Dear colleague,

For your Schottky mixer at 295 K and 100 GHz with 5 dB loss, two frequencies suffice to show that pumped shot noise acts like the noise of an attenuator at $T_a=nT/2$.

**Model.** I take a model junction with forward emission alone, $i=i_S e^{qv/(nkT)}$, and no capacitance, series resistance or reverse current. Electrons cross independently, in times short against every period, so the shot noise is white, with one-sided density $2qi(t)$. The pump voltage is $V_b+V_1\cos\omega_pt$. With $x=qV_1/(nkT)>0$ and modified Bessel functions $I_m$, the current and the conductance $g=di/dv$ are

$$i(t)=i_0+2i_1\cos\omega_pt+\dots,\qquad g_m=\frac{q\,i_m}{nkT},\qquad \frac{g_1}{g_0}=\frac{I_1(x)}{I_0(x)}\equiv\rho .$$

Small voltages exist at the signal $\omega_s=\omega_p+\omega_f$ and the intermediate frequency $\omega_f$. The image and all other sidebands are shorted. Currents into the diode are

$$\begin{pmatrix}j_s\\ j_f\end{pmatrix}=\begin{pmatrix}g_0&g_1\\ g_1&g_0\end{pmatrix}\begin{pmatrix}v_s\\ v_f\end{pmatrix}+\begin{pmatrix}N_s\\ N_f\end{pmatrix}.$$

The noise currents have densities $2qi_0$ and cross-density $2qi_1$. Since $2qi_m=2nkTg_m$, their matrix is $4kT_a$ times the conductance matrix.

**Solution.** Connect a source of conductance $G_s$ and write $D=g_0+G_s$. The output conductance and the available conversion loss $L$ are

$$G_{out}=g_0-\frac{g_1^2}{D},\qquad \frac1L=\frac{g_1^2G_s}{D^2G_{out}} .$$

With the output shorted, the diode's noise current is $N_f-(g_1/D)N_s$. Its density is

$$4kT_a\left(g_0-\frac{2g_1^2}{D}+\frac{g_0g_1^2}{D^2}\right)=4kT_aG_{out}\left(1-\frac1L\right).$$

Dividing by $4G_{out}$ gives the available noise power per hertz. Multiplying by $L/k$ refers it to the input:

$$T_{in}=\frac{nT}{2}(L-1).$$

This holds for every $x>0$ and $G_s>0$.

**Numbers.** Minimising $L$ over $G_s$ gives $G_s=g_0s$ with $s=\sqrt{1-\rho^2}$, and $L=(1+s)/(1-s)$. Your loss is $L=$ 3.16, so $\rho=$ 0.854 and $x=$ 3.78. With an assumed ideality $n=$ 1.1 and an assumed direct current $i_0=$ 1 mA, the model needs:

- pump amplitude $V_1=$ 106 mV
- source resistance $1/G_s=$ 53.8 Ω

It then gives $T_a=$ 162 K and $T_{in}=$ 351 K.

The plot below shows $T_{in}$ against the pump amplitude $V_1$ at 295 K and $n=$ 1.1, with $G_s$ set for least loss at each amplitude. A stronger pump lowers $T_{in}$, steeply at first and then more slowly. The vertical line marks the amplitude that gives your loss of 5 dB.

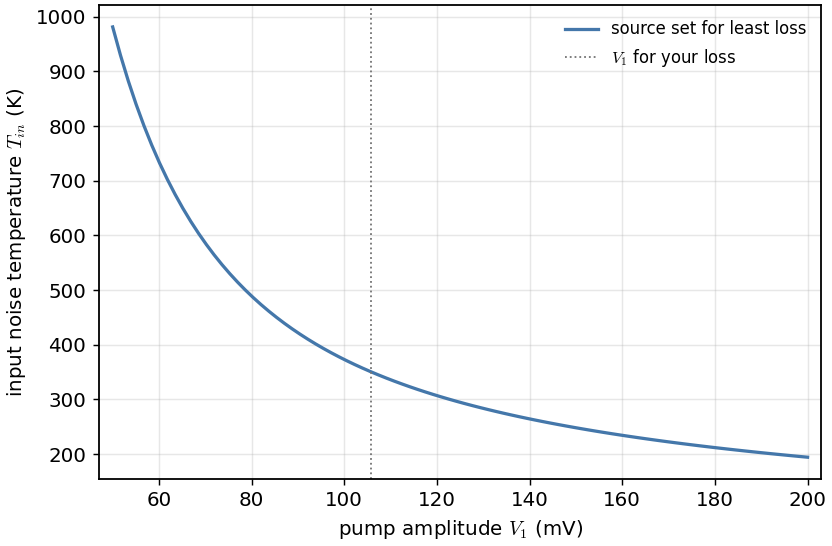

**General statement.** Now admit any finite set of sidebands, with the image still shorted and the others closed by lossless susceptances. Let $G$ be the diode's Hermitian conversion matrix, $B$ the real diagonal matrix of susceptances, and $P$ the projector on the signal. With $Z=(G+G_sP+\mathrm{j}B)^{-1}$, the noise voltages have the matrix

$$4kT_a\,ZGZ^\dagger=4kT_a\left[\tfrac12(Z+Z^\dagger)-G_sZPZ^\dagger\right].$$

The loss is now $1/L=G_s|Z_{fs}|^2/\mathrm{Re}\,Z_{ff}$. The output element is therefore $4kT_a\,\mathrm{Re}\,Z_{ff}\,(1-1/L)$, and division by $4\,\mathrm{Re}\,Z_{ff}$ returns the same $T_{in}$. The extra sidebands change $L$, while the relation between $L$ and $T_{in}$ stays that of the two-frequency model.